# Slow-gate assumption behind $R_i=1/(5g_m)$

**Claim under study.** For a long-channel transistor in saturation, the intrinsic gate input is $C_{gs}=\tfrac23WLC_{ox}$ in series with $R_i=1/(5g_m)$. To leading order in frequency its input conductance is $(2\pi fC_{gs})^2/(5g_m)$.

**Assumption examined.** The signal is slow: $f\ll f_T$, so a power series in frequency may be cut after its first non-quasi-static term.

## Model and conventions

- n-channel SOI device, strong inversion, drift current, constant mobility $\mu$, gradual channel.
- Threshold voltage $V_T$ uniform along the channel and constant in time; channel length $L$ fixed.
- Source at ac ground; gate signal $v_g e^{j\omega t}$, $\omega=2\pi f$. Overlap capacitance and electrode resistance are left out of the model.
- $u(x,t)$ is the local gate-to-channel voltage minus $V_T$. The mobile charge per area has magnitude $C_{ox}u$.
- $U$ is the dc value of $u$ at the source. Saturation means $u=0$ at the drain end.

The dc current is $\mu WC_{ox}U^2/(2L)$, hence
$$g_m=\frac{\mu WC_{ox}U}{L}.$$

The transit frequency is defined with the intrinsic capacitance:
$$\omega_T=2\pi f_T=\frac{g_m}{C_{gs}}=\frac{3\mu U}{2L^2},\qquad q=\frac{f}{f_T},\qquad p=jq.$$

## Channel equation

Drift plus charge conservation gives
$$\frac{\partial u}{\partial t}=\frac{\mu}{2}\frac{\partial^2u^2}{\partial x^2}.$$

Let $y=1-x/L$, so $y=1$ at the source and $y=0$ at the drain. The dc solution is $u_0=U\sqrt y$. Linearise with $u=u_0+u_1e^{j\omega t}$ and set $w=u_0u_1$:
$$\frac{d^2w}{dy^2}=\frac{3p}{2\sqrt y}\,w,\qquad w(0)=0,\qquad w(1)=Uv_g.$$

Charge magnitude flows towards the drain at the rate $(\mu WC_{ox}/L)\,dw/dy$. The gate current equals inflow at the source minus outflow at the drain, so
$$\frac{Y}{g_m}=\frac{w'(1)-w'(0)}{w(1)}.$$

A power series that satisfies the equation and the drain condition is
$$w\propto y+\frac{2p}{5}y^{5/2}+\frac{p^2}{20}y^4+\frac{p^3}{330}y^{11/2}+\frac{p^4}{9240}y^7+\dots$$

Therefore
$$\frac{Y}{g_m}=p\,\frac{1+\frac p5+\frac{p^2}{60}+\frac{p^3}{1320}+\dots}{1+\frac{2p}{5}+\frac{p^2}{20}+\frac{p^3}{330}+\dots}.$$

## Where the assumption enters

Invert and expand in $p$:
$$g_mZ=\frac{g_m}{Y}=\frac1p+\frac15-\frac{p}{150}+\frac{3p^2}{11000}+\dots$$

- Term $1/p$: this is $g_m/(j\omega C_{gs})$, the quasi-static capacitor. At this order $u_1=v_g\sqrt y$, and $\int_0^1\sqrt y\,dy=\tfrac23$ supplies the factor in $C_{gs}$.
- Term $1/5$: this is $g_mR_i$.
- **The cut:** the stated branch drops every term after $1/5$.

The conductance formula makes a second cut. The series branch has
$$\operatorname{Re}Y=\frac{(\omega C_{gs})^2R_i}{1+(\omega C_{gs}R_i)^2},$$
and the denominator is set to 1. Since $\omega C_{gs}R_i=q/5$, this too uses small $q$.

## First correction

Put $p=jq$ and keep the next term in the real and in the imaginary part:
$$g_m\operatorname{Re}Z=\frac15-\frac{3q^2}{11000},\qquad g_m\operatorname{Im}Z=-\frac1q\left(1+\frac{q^2}{150}\right).$$

With $c=\frac{3}{11000}$, the coefficient of $p^2$ in $g_mZ$, the series resistance becomes
$$R_i(f)=\frac{1}{5g_m}\left(1-5cq^2+\dots\right).$$

For the conductance use $\operatorname{Re}Y=\operatorname{Re}Z/|Z|^2$. To relative order $q^2$ there are three contributions:

1. lower series resistance: $-5cq^2$;
2. larger capacitive reactance: $-q^2/75$;
3. $R_i^2$ in $|Z|^2$, the denominator set to 1 above: $-q^2/25$.

Their sum gives
$$\boxed{\operatorname{Re}Y=\frac{(2\pi fC_{gs})^2}{5g_m}\left[1-\frac{361}{6600}\left(\frac{f}{f_T}\right)^2+\dots\right]}$$

The leading formula thus overstates the conductance at this order. Keeping the full admittance of the constant $C_{gs}$–$R_i$ branch recovers contribution 3; contributions 1 and 2 need the higher terms of the channel solution.

## Size at one fifth of the transit frequency

Device: $L=$ 1 µm, $q=$ 0.2. Assumed model parameters: $\mu=$ 400 cm²/(V s), $U=$ 0.5 V, $g_m=$ 5 mA/V.

These give $f_T=$ 4.77 GHz and $f=$ 0.955 GHz. The first-order branch has $R_i=$ 40 Ω and leading input conductance 40 µA/V.

| Contribution to the conductance | Relative change |
|---|---:|
| Lower series resistance | −0.00545 % |
| Larger capacitive reactance | −0.0533 % |
| $R_i^2$ in $\lvert Z\rvert^2$ | −0.160 % |
| **Sum** | **−0.219 %** |

In absolute terms the conductance falls by 0.0875 µA/V. The largest share comes from $R_i^2$ in $|Z|^2$; the smallest comes from the change of the resistance itself. The relative changes depend on $q$ alone, so the assumed $\mu$, $U$ and $g_m$ do not affect them.

## Check without truncation

The channel equation has the closed solution
$$w\propto\sqrt y\,I_{2/3}\!\left(zy^{3/4}\right),\qquad z=\sqrt{\frac{8p}{3}},$$
where $I_\nu$ is the modified Bessel function and the principal root is taken. Its end slopes give
$$\frac{Y}{g_m}=\frac{\frac34z\,I_{-1/3}(z)-(z/2)^{2/3}/\Gamma(5/3)}{I_{2/3}(z)}.$$

At $q=$ 0.2 this expression puts the conductance 0.2183 % below the leading formula; the first correction gives 0.2188 %. The series resistance lies 0.00545 % below $1/(5g_m)$.

The input conductance, divided by the leading formula $(2\pi fC_{gs})^2/(5g_m)$, is plotted against $f/f_T$; this ratio depends on no other parameter of the model. All the curves nearly coincide at the frequency of the worked example. Towards higher frequency the untruncated solution runs between the constant $C_{gs}$–$R_i$ branch, which overstates the conductance, and the first correction, which understates it.

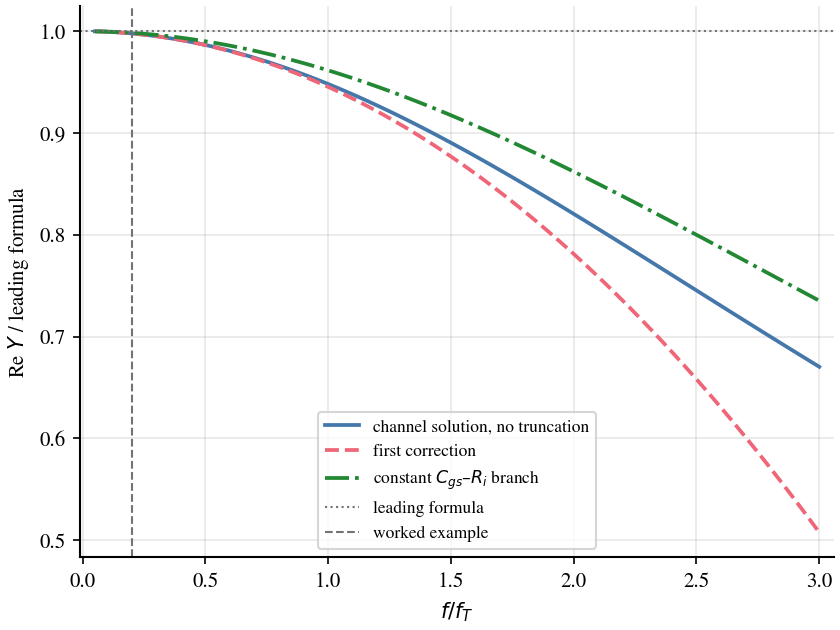

**Consequence.** Within the stated channel model, dropping the slow-gate assumption at $f=f_T/5$ changes the input conductance by less than one percent, and the series resistance by less still.